Picture a crystal of nearly round molecules, stacked face-centred cubic and perfectly still. In this model every pair interacts by the Lennard-Jones law: repulsion close in, attraction farther out, and a well of depth $\varepsilon$ at the distance $r_m$. The length $\sigma$ is where the pair energy passes through zero. The whole crystal is scaled evenly, and $r$ is the distance between nearest neighbours.

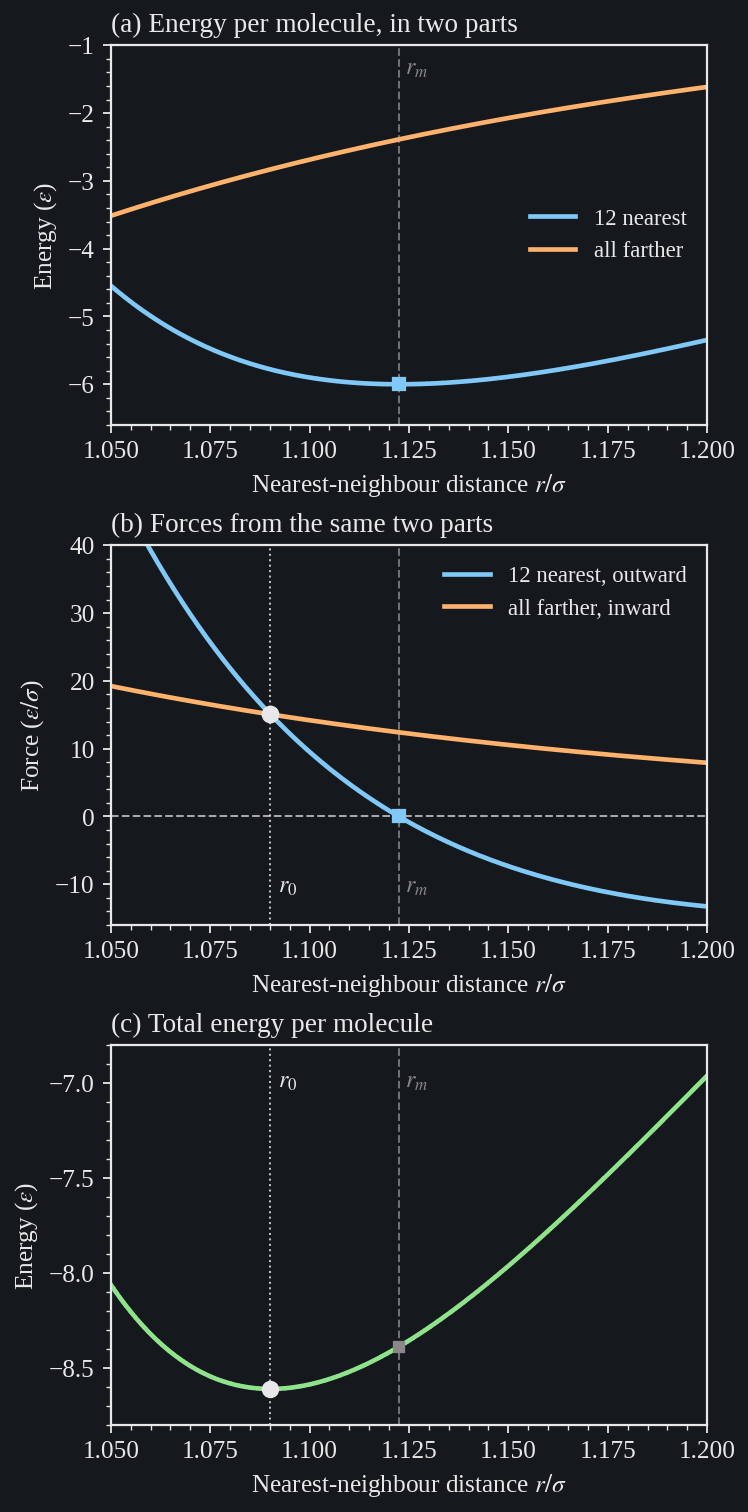

1. **The blue curve in (a) bottoms out at $r_m$, at $-6\varepsilon$.** Each molecule has twelve nearest neighbours, and each contact is shared by two molecules, so six full wells count per molecule.

2. **The orange curve has no minimum here; it keeps falling to the left.** Even the second-nearest molecules are $\sqrt2\,r$ away, well beyond $r_m$. All the farther ones therefore attract, and shrinking the crystal strengthens their binding.

3. **On the dashed line in (b), blue is zero but orange is not.** These forces are the steepnesses of the curves in (a): energy change per change in $r$. At $r_m$ the nearest neighbours offer no resistance, while the rest pull inward with about $12\,\varepsilon/\sigma$. The crystal must shrink.

4. **To the left, blue climbs steeply and soon meets orange.** Outward push now equals inward pull, which fixes the spacing $r_0$. Because the repulsion is so stiff, a contraction of only about 3% is enough.

5. **The gap between the curves in (b) predicts a drop in (c).** Force times distance is energy. Between $r_0$ and $r_m$ the gap is roughly a triangle, $12\,\varepsilon/\sigma$ high and $0.032\,\sigma$ wide, with area $\tfrac12\times12\times0.032\,\varepsilon\approx0.19\,\varepsilon$. Compare this with the step from the grey square down to the white circle. The step is slightly larger, because the blue curve sags below a straight line and widens the gap.

6. **The lowest point in (c) lies directly below the crossing in (b).** Zero total force means zero slope. So in the crystal at rest, every molecule is pushing its nearest neighbours away, held in place by the pull of those beyond.